# Magnetophonon resonance

## Model and conventions

Electrons of charge $-e$, band mass $m$ and density $n_e$ occupy an isotropic parabolic band in a three-dimensional polar crystal of volume $V$. A magnetic field $B$ along $z$ defines the cyclotron frequency $\omega_c=eB/m$ and the magnetic length $\ell=\sqrt{\hbar/eB}$. The electrons obey Boltzmann statistics at the lattice temperature $T$, and $\beta=1/k_BT$. Scattering conserves spin, so the Zeeman energy cancels from every transition energy and spin is omitted. SI units are used.

The longitudinal optical (LO) phonons have a single frequency $\omega_{\rm LO}$ and the equilibrium occupation $N_{\rm ph}=1/(e^{\beta\hbar\omega_{\rm LO}}-1)$. With $c_{\mathbf q}$ the phonon annihilation operator, the unscreened Fröhlich interaction is

$$H_{\rm int}=\sum_{\mathbf q}\left(M_q\,c_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf r}+\text{h.c.}\right),\qquad |M_q|^2=\frac{C}{Vq^2},\tag{1}$$

$$C=\frac{e^2\hbar\omega_{\rm LO}}{2\varepsilon_0}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)=4\pi\alpha(\hbar\omega_{\rm LO})^2r_0,\qquad r_0=\sqrt{\frac{\hbar}{2m\omega_{\rm LO}}}.\tag{2}$$

Here $\varepsilon_s$ and $\varepsilon_\infty$ are the static and high-frequency dielectric constants, and Eq. (2) defines the coupling constant $\alpha$. Four dimensionless abbreviations recur:

$$a=\frac{\beta\hbar\omega_{\rm LO}}2,\qquad b=\frac{\beta\hbar\omega_c}2,\qquad \xi=\frac{\omega_{\rm LO}}{\omega_c}=\frac ab,\qquad A=\frac{\alpha N_{\rm ph}(2a)^{3/2}}{\sqrt\pi}.\tag{3}$$

We seek the resistivity $\rho_{xx}$ for a current perpendicular to $\mathbf B$, in linear response and to first order in $\alpha$. Write $\rho_{xx}=m\nu/n_ee^2$, which defines a relaxation rate $\nu$, and let $\rho_H=B/n_ee$ be the magnitude of the Hall resistivity. Then $\rho_{xx}/\rho_H=\nu/\omega_c$. The field is taken to be classically strong, $\nu\ll\omega_c$.

## First derivation: migration of orbit centres

### The current carried by hops

In the gauge $\mathbf A=(0,Bx,0)$ the Landau states $|n,k_y,k_z\rangle$ have energies and orbit centres

$$E=E_n+\frac{\hbar^2k_z^2}{2m},\qquad E_n=\left(n+\tfrac12\right)\hbar\omega_c,\qquad X=-\ell^2k_y.$$

An electric field $\mathcal E$ along $x$ shifts all centres by the same amount and adds $e\mathcal EX$ to the energy, apart from a constant. Every state drifts along $y$ with speed $\mathcal E/B$, which gives $|\sigma_{xy}|=n_ee/B$. The states have no mean velocity along $x$, so a current along the electric field requires transitions that change $X$.

Absorption of a phonon $\mathbf q$ adds $q_y$ to $k_y$ and $q_z$ to $k_z$, and moves the centre by $\Delta X=-\ell^2q_y$. The squared matrix element of $e^{i\mathbf q\cdot\mathbf r}$ between levels $n$ and $n'=n+j$ is, for $j\ge0$,

$$J_{nn'}(u)=\frac{n!}{(n+j)!}\,u^je^{-u}\left[L_n^j(u)\right]^2,\qquad u=\frac{q_\perp^2\ell^2}{2},$$

where $L_n^j$ is an associated Laguerre polynomial and $q_\perp^2=q_x^2+q_y^2$. It is symmetric in $n$ and $n'$. By the golden rule, absorption $i\to f$ has the rate $N_{\rm ph}W$ and the reverse emission has the rate $(N_{\rm ph}+1)W$, with

$$W=\frac{2\pi}{\hbar}|M_q|^2J_{nn'}(u)\,\delta(E_f-E_i+e\mathcal E\Delta X-\hbar\omega_{\rm LO}).$$

In a homogeneous sample the occupations are independent of $X$, and we take them to be thermal, $f_i\propto e^{-\beta E_i}$. Using $N_{\rm ph}+1=N_{\rm ph}e^{2a}$ and the delta function, the net flow from $i$ to $f$ is

$$W\left[f_iN_{\rm ph}-f_f(N_{\rm ph}+1)\right]=Wf_iN_{\rm ph}\left(1-e^{\beta e\mathcal E\Delta X}\right)\simeq-Wf_iN_{\rm ph}\,\beta e\mathcal E\,\Delta X.$$

Each hop carries the charge $-e$ through $\Delta X$. Summing over all absorption processes gives

$$\sigma_{xx}=\frac{\beta e^2}{V}\sum_{i,f,\mathbf q}f_iN_{\rm ph}W\,(\Delta X)^2,\tag{4}$$

with $W$ now evaluated at $\mathcal E=0$. Since $\sigma_{xx}\ll|\sigma_{xy}|$, inversion of the conductivity tensor gives $\rho_{xx}=\sigma_{xx}/\sigma_{xy}^2$, that is $\nu=m\omega_c^2\sigma_{xx}/n_ee^2$. More frequent hopping therefore raises both $\sigma_{xx}$ and $\rho_{xx}$.

### The product of two densities of states

The factor $q_y^2$ from $(\Delta X)^2$ combines with $1/q^2$ from the coupling. Integration over the transverse components of $\mathbf q$ gives

$$\int d^2q_\perp\frac{q_y^2}{q^2}J_{nn'}=\frac{\pi}{\ell^2}G_{nn'}(\zeta),\qquad G_{nn'}(\zeta)=\int_0^\infty\frac{u\,J_{nn'}(u)}{u+\zeta}\,du,\qquad\zeta=\frac{q_z^2\ell^2}{2}.$$

With angular brackets for the thermal average over initial states, Eq. (4) becomes

$$\nu=\frac{\hbar\beta N_{\rm ph}C}{4\pi m\ell^2}\left\langle\sum_{n'}\int dk_z'\,G_{nn'}(\zeta)\,\delta(E_f-E_i-\hbar\omega_{\rm LO})\right\rangle.$$

The Laguerre integrals $\int_0^\infty J_{nn'}\,du=1$ and, for $n\ne n'$, $\int_0^\infty J_{nn'}\,du/u=1/|n-n'|$ imply

$$G_{nn'}(0)=1,\qquad 0\le1-G_{nn'}(\zeta)\le\frac{\zeta}{|n-n'|}.\tag{5}$$

From here on we set $G_{nn'}=1$, which amounts to replacing $q_\perp^2/q^2$ by $1$. The bound (5) will show that the resonant singularities are unaffected.

The density of states per unit volume for one spin direction is

$$D(E)=\frac1{4\pi^2\ell^2}\sum_n\int dk_z\,\delta\!\left(E-E_n-\frac{\hbar^2k_z^2}{2m}\right)=\frac{\sqrt{2m}}{4\pi^2\ell^2\hbar}\sum_{E_n<E}\frac1{\sqrt{E-E_n}}.$$

The sum over final states supplies one factor $D$ and the thermal average supplies another:

$$\nu=\frac{\pi\hbar\beta N_{\rm ph}C}{m}\;\frac{\int dE\,e^{-\beta E}\,D(E)\,D(E+\hbar\omega_{\rm LO})}{\int dE\,e^{-\beta E}\,D(E)}.\tag{6}$$

### Logarithmic maxima

Consider the pair of levels $n$ and $n+j$, where $j$ may have either sign. Let $\epsilon=E-E_n$ and let $\Delta_j=\hbar(\omega_{\rm LO}-j\omega_c)$ be the detuning. The substitution $\epsilon=\tfrac12(|\Delta_j|\cosh y-\Delta_j)$ turns the energy integral into a modified Bessel function:

$$\int_{\max(0,-\Delta_j)}^\infty\frac{e^{-\beta\epsilon}\,d\epsilon}{\sqrt{\epsilon(\epsilon+\Delta_j)}}=e^{\beta\Delta_j/2}K_0\!\left(\frac{\beta|\Delta_j|}{2}\right),\qquad\frac{\beta\Delta_j}2=a-jb.\tag{7}$$

In the denominator of Eq. (6) each level contributes $e^{-\beta E_n}\sqrt{\pi/\beta}$. For $j\ge0$ the sum of $e^{-\beta E_n}$ over $n$ cancels between numerator and denominator. For $j<0$ the sum in the numerator starts at $n=|j|$ and leaves a factor $e^{-2b|j|}$. In both cases the weight of $K_0$ is $e^{a-b|j|}$. The constants in $\nu/\omega_c$ combine to $\beta^{3/2}N_{\rm ph}C\sqrt{2m}/4\pi^{3/2}\hbar$, which equals $A$ by Eq. (2). Hence

$$\frac{\rho_{xx}}{\rho_H}=A\,\Phi,\qquad\Phi=\sum_{j=-\infty}^{\infty}e^{a-b|j|}K_0(|a-jb|).\tag{8}$$

Since $K_0(z)=-\ln z+O(1)$ for small $z$, the term $j=N$ diverges as $\xi$ approaches a positive integer $N$:

$$\Phi=-\ln|\xi-N|+O(1).\tag{9}$$

The first-order transverse resistivity thus has logarithmic maxima at

$$\omega_{\rm LO}=N\omega_c,\qquad B_N=\frac{B_F}{N},\qquad B_F=\frac{m\omega_{\rm LO}}{e}.\tag{10}$$

These are the Gurevich–Firsov magnetophonon resonances. Because $\xi=B_F/B$, they are equally spaced in $1/B$ with period $1/B_F$. The logarithm arises from the free motion along the field: at resonance the inverse-square-root edges of $D(E)$ and $D(E+\hbar\omega_{\rm LO})$ coincide, and the integrand in Eq. (7) behaves as $1/\epsilon$.

At resonance $k_z'=\pm k_z$, so $\zeta\le4\epsilon/\hbar\omega_c$. By Eq. (5) the part discarded in setting $G_{nn'}=1$ carries an extra factor of at most $4\epsilon/N\hbar\omega_c$, which cancels the $1/\epsilon$. The replacement therefore overestimates $\nu$ by a finite amount and preserves both the position and the coefficient of each logarithm.

### Harmonics and damping

Write Eq. (8) as $\Phi=\sum_j\varphi(j)$ with $\varphi(y)=e^{a-b|y|}K_0(b|y-\xi|)$. Poisson's summation formula gives $\Phi=\sum_p\int\varphi(y)e^{2\pi ipy}dy$, where $p$ runs over all integers. The term $p=0$ belongs to the smooth background. For $p\ne0$, split $\varphi$ with the step function $\Theta$:

$$\varphi(y)=e^{-b(y-\xi)}K_0(b|y-\xi|)-2e^a\,\Theta(-y)\sinh(b|y|)\,K_0(a+b|y|).$$

Both pieces fall as $|y|^{-1/2}$ for $y\to-\infty$, so their Fourier integrals converge. The second piece has no singularity at $y=\xi$, produces no phase $e^{2\pi ip\xi}$, and also belongs to the background. For the first, continue the transform $\int K_0(b|y|)e^{iky}dy=\pi/\sqrt{k^2+b^2}$ to $k=2\pi p+ib$. Adding the terms $p$ and $-p$ gives the oscillating part

$$\Phi_{\rm osc}=\sum_{p=1}^\infty\frac1p\,\mathrm{Re}\,\frac{e^{2\pi ip\xi}}{\sqrt{1+ib/\pi p}}.\tag{11}$$

For $b\ll\pi$ the square root can be replaced by $1$.

Now give each level a Lorentzian profile of half-width $\Gamma=\hbar/2\tau_q$, with a field-independent lifetime $\tau_q$. The separation of two levels then has a Lorentzian distribution of half-width $2\Gamma$, which corresponds to $w=1/\omega_c\tau_q$ in $\xi$. Across this width the thermal factors change by a relative amount of order $\eta=\beta\Gamma$. We take $\eta\ll1$ and hold them fixed. Each harmonic is then multiplied by

$$\int_{-\infty}^\infty\frac{w}{\pi}\,\frac{e^{2\pi ipy}}{y^2+w^2}\,dy=e^{-2\pi pw}=e^{-p\gamma\xi},\qquad\gamma=\frac{2\pi}{\omega_{\rm LO}\tau_q}.\tag{12}$$

Summing with $\sum_{p\ge1}z^p/p=-\ln(1-z)$ gives, for $b\ll\pi$ and $\eta\ll1$,

$$\frac{\Delta\rho_{xx}}{\rho_H}=A\sum_{p=1}^\infty\frac{e^{-p\gamma\xi}}{p}\cos2\pi p\xi=-\frac A2\ln\left(1-2e^{-\gamma\xi}\cos2\pi\xi+e^{-2\gamma\xi}\right).\tag{13}$$

At $\gamma=0$ this is $-A\ln|2\sin\pi\xi|$, in agreement with Eq. (9). For $\gamma>0$ the value at resonance is finite, $-A\ln(1-e^{-\gamma N})$. When $e^{-\gamma\xi}\ll1$ the first harmonic dominates:

$$\frac{\Delta\rho_{xx}}{\rho_H}\simeq A\exp\left(-\gamma\frac{\omega_{\rm LO}}{\omega_c}\right)\cos\left(2\pi\frac{\omega_{\rm LO}}{\omega_c}\right).\tag{14}$$

Neither $A$ nor $\Phi$ contains $n_e$. At given $\tau_q$ the resistivity scales as $1/n_e$, while the resonance fields and the relative size of the oscillation are independent of the carrier density.

## Second derivation: friction on a drifting electron gas

### Force balance

This route follows the electron coordinate in time and uses no Landau wave functions. Let the electron gas drift with a velocity $\mathbf v$ perpendicular to $\mathbf B$. Without phonons, $\mathbf v$ is the Hall drift velocity, and the electric field vanishes in the frame that moves with it. For a parabolic band we may therefore take the electrons to be in thermal equilibrium in that frame. There a phonon of wave vector $\mathbf q$ has the Doppler-shifted frequency $\omega'=\omega_{\rm LO}-\mathbf q\cdot\mathbf v$, while its occupation remains $N_{\rm ph}$.

Define the correlation function of a free electron in the magnetic field, and its spectrum, by

$$I(\mathbf q,t)=\left\langle e^{-i\mathbf q\cdot\mathbf r(t)}e^{i\mathbf q\cdot\mathbf r(0)}\right\rangle,\qquad S(\mathbf q,\omega)=\int_{-\infty}^\infty dt\,e^{i\omega t}I(\mathbf q,t).$$

To second order in $H_{\rm int}$, an electron absorbs phonons $\mathbf q$ at the rate $|M_q|^2N_{\rm ph}S(\mathbf q,\omega')/\hbar^2$ and emits them at the rate $|M_q|^2(N_{\rm ph}+1)S(-\mathbf q,-\omega')/\hbar^2$. Cyclic invariance of the thermal trace gives the detailed-balance relation $S(-\mathbf q,-\omega)=e^{-\beta\hbar\omega}S(\mathbf q,\omega)$. Each net absorption delivers the momentum $\hbar\mathbf q$, so the mean force on an electron is

$$\mathbf F=\sum_{\mathbf q}\hbar\mathbf q\,\frac{|M_q|^2}{\hbar^2}N_{\rm ph}\,S(\mathbf q,\omega')\left(1-e^{\beta\hbar\mathbf q\cdot\mathbf v}\right).$$

To first order in $\mathbf v$, and by symmetry about the $z$ axis, this is $\mathbf F=-m\nu\mathbf v$ with

$$\nu=\frac{\beta N_{\rm ph}C}{2m}\int\frac{d^3q}{(2\pi)^3}\,\frac{q_\perp^2}{q^2}\,S(\mathbf q,\omega_{\rm LO}).\tag{15}$$

In the steady state $-e(\boldsymbol{\mathcal E}+\mathbf v\times\mathbf B)-m\nu\mathbf v=0$. With the current density $\mathbf j=-n_ee\mathbf v$ this reads

$$\boldsymbol{\mathcal E}=\frac{m\nu}{n_ee^2}\,\mathbf j+\frac{\mathbf j\times\mathbf B}{n_ee},$$

so the friction coefficient in Eq. (15) is the rate $\nu$ that defines $\rho_{xx}$.

### The correlation function

The Heisenberg equations of motion are linear. In terms of the velocity operators $v_x,v_y,v_z$ at $t=0$ in the moving frame, their solution is

$$z(t)-z(0)=v_zt,\qquad x(t)-x(0)=\frac{v_x\sin\omega_ct-v_y(1-\cos\omega_ct)}{\omega_c}.$$

The transverse motion is a harmonic oscillator, so $\langle v_x^2\rangle=\langle v_y^2\rangle=(\hbar\omega_c/2m)\coth b$ and $\langle v_xv_y+v_yv_x\rangle=0$. Along the field $\langle v_z^2\rangle=1/m\beta$. The commutators at unequal times are numbers:

$$[z(t),z(0)]=-\frac{i\hbar t}{m},\qquad[x(t),x(0)]=-i\ell^2\sin\omega_ct.$$

The Baker–Campbell–Hausdorff formula therefore merges the two exponentials in $I$. The thermal state of a quadratic Hamiltonian is Gaussian, and so

$$\ln I=-\tfrac12\left\langle\left(\mathbf q\cdot[\mathbf r(t)-\mathbf r(0)]\right)^2\right\rangle+\tfrac12\left[\mathbf q\cdot\mathbf r(t),\,\mathbf q\cdot\mathbf r(0)\right].$$

Choosing $\mathbf q_\perp$ along $x$, and writing again $u=q_\perp^2\ell^2/2$, we find

$$\ln I=-u\left[\coth b\,(1-\cos\omega_ct)+i\sin\omega_ct\right]-\frac{q_z^2\,(t^2+i\beta\hbar t)}{2m\beta}.$$

The function $I$ is entire in $t$ and has a Gaussian decay for $q_z\ne0$. The time integral can thus be shifted to the line $t=\tfrac12\beta\hbar(s-i)$ with real $s$. On that line $e^{i\omega_{\rm LO}t}=e^ae^{ias}$, and $I$ is real and even:

$$\ln I=-\frac{u}{P(s)}-\frac{\beta\hbar^2q_z^2}{8m}(1+s^2),\qquad P(s)=\frac{\sinh b}{\cosh b-\cos bs}.\tag{16}$$

A singularity of the spectrum comes from long times, at which the Gaussian factor confines $q_z$ to values of order $1/|s|$. We accordingly replace $q_\perp^2/q^2$ by $1$ in Eq. (15). The transverse integral then gives $2\pi P(s)/\ell^2$, and the $q_z$ integral gives $\sqrt{8\pi m/\beta\hbar^2(1+s^2)}$. With $dt=\tfrac12\beta\hbar\,ds$ and the range folded onto $s>0$, the constants in $\nu/\omega_c$ combine to $\beta^{3/2}N_{\rm ph}C\sqrt{8\pi m}/8\pi^2\hbar=A$.

Broadening enters as an exponential loss of phase memory with time constant $\tau_q$. We multiply the correlation function by $e^{-\eta|s|}$, where $\eta=\beta\hbar/2\tau_q$. This factor is even in $s$ and so preserves detailed balance. The result is

$$\frac{\rho_{xx}}{\rho_H}=A\,\Phi,\qquad\Phi=e^a\int_0^\infty ds\,\frac{P(s)}{\sqrt{1+s^2}}\,e^{-\eta s}\cos as.\tag{17}$$

### Cyclotron returns

The function $P(s)$ peaks at $s_p=2\pi p/b$, that is, after $p$ cyclotron periods, when the transverse coordinate has returned to its initial value. The factor $1/\sqrt{1+s^2}$ describes the spreading along the field in the meantime. The factor $\cos as$ records the phase of the phonon, which has advanced by $as_p=2\pi p\xi$.

To separate the returns, write $e^{-\eta s}\cos as=\mathrm{Re}\,e^{(ia-\eta)s}$ and rotate the path onto the ray $\arg s=\pi/4$. The function $P$ has simple poles at $s=s_p+i$, each with residue $1/ib$. For $b<2\pi$ all those with $p\ge1$ lie between the real axis and the ray, while the singularity at $s=i$ lies outside this sector. Closing arcs that pass between the poles contribute nothing in the limit of large radius, by Jordan's lemma.

On the ray the integrand decays exponentially and meets no singularity. The integral along it is therefore a background that varies smoothly with $B$ through every resonance. Since $1+(s_p+i)^2=s_p(s_p+2i)$, the pole $p$ contributes

$$\frac{2\pi}{b}\,\frac{e^a\,e^{(ia-\eta)(s_p+i)}}{\sqrt{s_p(s_p+2i)}}=\frac{e^{-\eta s_p}}{p}\,\frac{e^{i(2\pi p\xi-\eta)}}{\sqrt{1+ib/\pi p}}.$$

With $\eta s_p=2\pi p/\omega_c\tau_q=p\gamma\xi$, the sum over poles is

$$\Phi_{\rm osc}=\sum_{p=1}^\infty\frac{e^{-p\gamma\xi}}{p}\,\mathrm{Re}\,\frac{e^{i(2\pi p\xi-\eta)}}{\sqrt{1+ib/\pi p}}.\tag{18}$$

For $\eta=0$ this is Eq. (11), and for $b\ll\pi$, $\eta\ll1$ it gives Eq. (13). The $p$th harmonic is thus the contribution of the $p$th cyclotron return. At $\omega_{\rm LO}=N\omega_c$ the phonon has the same phase at every return. The amplitudes fall as $1/p$ because of the spreading along $z$, and the resulting harmonic series diverges logarithmically. The damping factor $e^{-\gamma\xi}$ is the phase memory that survives one cyclotron period.

Equation (18) also fixes the phase at finite $b$ and $\eta$. The cosine of the first harmonic has its crests at $\xi=N+\delta$, where

$$\delta=\frac1{2\pi}\left(\eta+\frac12\arctan\frac b\pi\right).\tag{19}$$

Without broadening the two routes agree on the background as well. Inserting the Fourier series $P(s)=\sum_je^{-b|j|}\cos jbs$ into Eq. (17) and using $\int_0^\infty\cos ks\,ds/\sqrt{1+s^2}=K_0(|k|)$ reproduces Eq. (8) term by term.

## What each route assumes

**Shared premises.** Both routes use a parabolic band, dispersionless phonons in equilibrium, unscreened Fröhlich coupling, Boltzmann statistics and linear response. Both work to first order in $\alpha$ with $\nu\ll\omega_c$. Both replace $q_\perp^2/q^2$ by $1$, so the finite parts of $\Phi$ belong to this simplified kernel, whereas the logarithms of Eq. (9) belong to the full interaction. In both, $\tau_q$ is a field-independent input.

**Centre migration.** The first route assumes that the electrons are described by occupations of Landau states, thermal in energy and uniform in $X$, and that successive hops are independent events with golden-rule rates. It yields a conductivity, and needs the free Hall conductivity to convert this into a resistivity. Its damping factor rests on Lorentzian levels and on $\eta\ll1$.

Boltzmann statistics enters this route through the occupation factors. With Fermi statistics, $f_i$ in Eq. (4) becomes $f_i(1-f_f)$, which is smooth at the level edges. The weights of the logarithms then depend on $n_e$, but their positions are still given by Eq. (10).

**Drift friction.** The second route assumes a thermal distribution at the lattice temperature in the drifting frame. Its closed form (16) requires a Gaussian state, and hence both the quadratic Hamiltonian and Boltzmann statistics. It yields the resistivity directly. Its damping rests on an exponential decay of the symmetrised correlation function. The separation (18) was derived for $b<2\pi$ and places no restriction on $\eta$.

**Relation between them.** A momentum transfer $\hbar q_y$ displaces the orbit centre by a distance $\hbar|q_y|/eB$. The mean square displacement in Eq. (4) and the mean square momentum transfer in Eq. (15) therefore measure the same quantity. The two descriptions of broadening give the same damping because a Lorentzian and an exponential are Fourier transforms of each other. They differ by the phase $\eta$ in Eq. (18), which is small under the first route's condition $\eta\ll1$.

## Polaron correction

The interaction (1) also shifts the electron energies. We include this through an additional premise: the dispersion is corrected at $B=0$ in the phonon vacuum ($N_{\rm ph}\ll1$), and the corrected band is quantised by $k_\perp^2\ell^2=2n+1$. The field dependence of the self-energy is thereby omitted.

With $\boldsymbol\kappa=\mathbf kr_0$ and $\mathbf Q=\mathbf qr_0$, the bare kinetic energy is $\kappa^2\hbar\omega_{\rm LO}$. Second-order perturbation theory gives the shift

$$\delta E(\kappa)=-\frac{\alpha\hbar\omega_{\rm LO}}{2\pi^2}\int\frac{d^3Q}{Q^2\,(1+Q^2-2\boldsymbol\kappa\cdot\mathbf Q)}.$$

Combine the denominators by $1/(d_1d_2)=\int_0^1dy\,[(1-y)d_1+yd_2]^{-2}$, shift $\mathbf Q$ by $y\boldsymbol\kappa$, and use $\int d^3Q\,(Q^2+\mu^2)^{-2}=\pi^2/\mu$. For $\kappa\le1$,

$$\delta E(\kappa)=-\frac{\alpha\hbar\omega_{\rm LO}}{2}\int_0^1\frac{dy}{\sqrt{y-\kappa^2y^2}}=-\alpha\hbar\omega_{\rm LO}\,\frac{\arcsin\kappa}{\kappa}.\tag{20}$$

For $\kappa>1$ the real part comes from $y<1/\kappa^2$ and equals $-\pi\alpha\hbar\omega_{\rm LO}/2\kappa$, so the shift is continuous at $\kappa=1$.

Near the band bottom $\arcsin\kappa/\kappa=1+\kappa^2/6+\dots$, which gives the polaron mass $m(1+\alpha/6)$ to first order in $\alpha$. The resonance, however, connects states one phonon energy apart. In the limit where $k_BT$ and $\hbar\omega_c$ are small compared with $\hbar\omega_{\rm LO}$, the lower state has $\kappa\to0$ and the upper state has $\kappa\to1$. To first order in $\alpha$ the resonance condition is $N\hbar\omega_c+\delta E(1)-\delta E(0)=\hbar\omega_{\rm LO}$, with $\omega_c$ still defined by the band mass. The fundamental field becomes

$$B_F^*=\frac{m\omega_{\rm LO}}{e}\left[1+\left(\frac\pi2-1\right)\alpha\right].\tag{21}$$

The upper state is lowered more than the lower one, so a larger field is needed to span the phonon energy. In this limit the resonances remain periodic in $1/B$ and independent of $n_e$. The correction is 3.42 times the one obtained by inserting the band-bottom polaron mass into Eq. (10).

## A model of n-CdTe

The compiled values for CdTe at room temperature (Rakita 2019) are an LO wavenumber of 168 cm⁻¹, $\varepsilon_s$ = 10.2 and $\varepsilon_\infty$ = 7.2. We use them unchanged at $T$ = 50 K and take $n_e$ = 10¹⁵ cm⁻³. The band mass is assumed to be 0.1 free-electron masses, and the lifetime is assumed to be $\tau_q$ = 0.3 ps. Results that depend on these two parameters are those of the model.

The phonon energy is 20.8 meV, so that $a$ = 2.42 and $N_{\rm ph}$ = 0.00802. Equations (2), (3) and (12) give $\alpha$ = 0.330, $A$ = 0.0159 and $\gamma$ = 0.662, and the broadening parameter is $\eta$ = 0.255.

With the thermal wavelength $\lambda=\sqrt{2\pi\beta\hbar^2/m}$, the occupation of the lowest state is at most $2\pi\ell^2\lambda n_e(1-e^{-2b})\le n_e\lambda^3$. Here $n_e\lambda^3$ = 0.037, which is small compared with $1$, as Boltzmann statistics requires.

The bare fundamental field is $B_F$ = 18.0 T, corresponding to a period of 0.0556 T⁻¹. The band-bottom polaron mass would raise it to 19.0 T, and Eq. (21) gives $B_F^*$ = 21.4 T.

The table lists the resonance fields from Eq. (10) and from the limiting formula (21). Its last three columns refer to the uncorrected band at $\xi=N$, with $\rho_{xx}$ from Eq. (17) and its oscillating part from Eq. (18).

| $N$ | $B_F/N$ (T) | $B_F^*/N$ (T) | $e^{-\gamma N}$ | $\rho_{xx}/\rho_H$ | $\Delta\rho_{xx}/\rho_{xx}$ (%) |
|---|---|---|---|---|---|
| 2 | 9.00 | 10.7 | 0.266 | 0.0721 | 6.0 |
| 3 | 6.00 | 7.13 | 0.137 | 0.101 | 2.1 |
| 4 | 4.50 | 5.35 | 0.0708 | 0.131 | 0.83 |
| 5 | 3.60 | 4.28 | 0.0365 | 0.162 | 0.34 |

In every row $\nu/\omega_c$ is below $1/5$ and $b<2\pi$. At $N=3$ the phase offset (19) is $\delta$ = 0.061, which lowers the field of the crest by about 2 %. In the limit of Eq. (21), where $k_BT$ and $\hbar\omega_c$ are small compared with $\hbar\omega_{\rm LO}$, the polaron correction raises each resonance field by 19 %. In the same limit, a mass read from the period as $eB_F^*/\omega_{\rm LO}$ is 0.119 free-electron masses, and the band mass follows from it on division by $1+(\pi/2-1)\alpha$.

As $\xi=B_F/B$ increases, the oscillating part $\Delta\rho_{xx}/\rho_H$ decays roughly as $e^{-\gamma\xi}$, as the figure shows for the uncorrected band at $T$ = 50 K and $\tau_q$ = 0.3 ps. The crests of Eq. (18) lie slightly above the integers $\xi=N$, a phase offset that Eq. (13) omits. The first harmonic (14) approaches Eq. (13) at large $\xi$, where the later cyclotron returns are damped out.

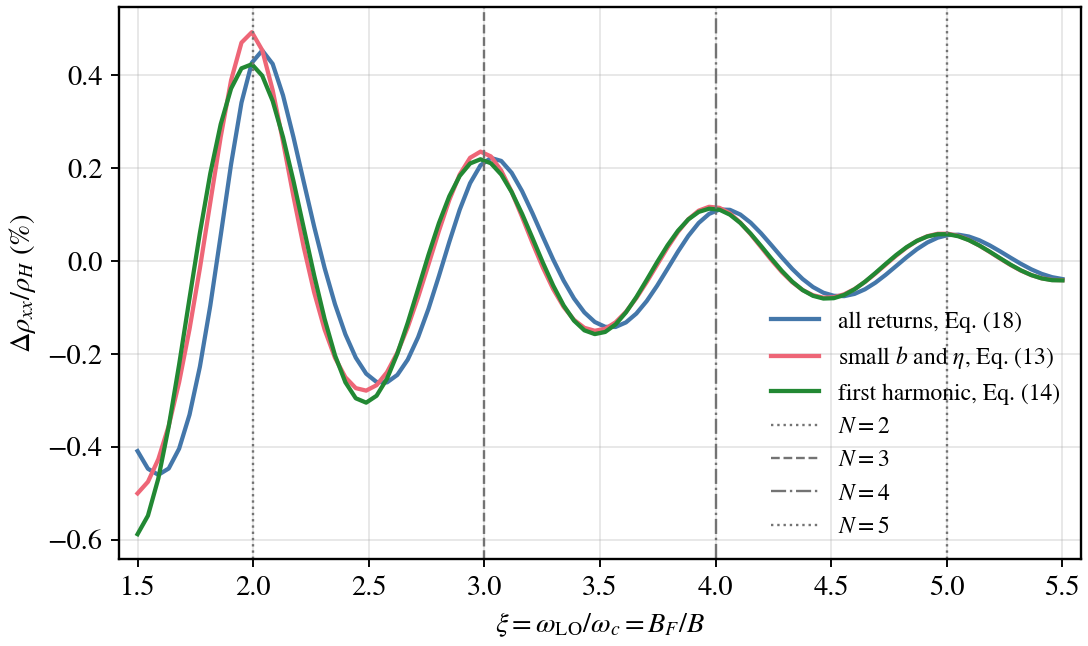

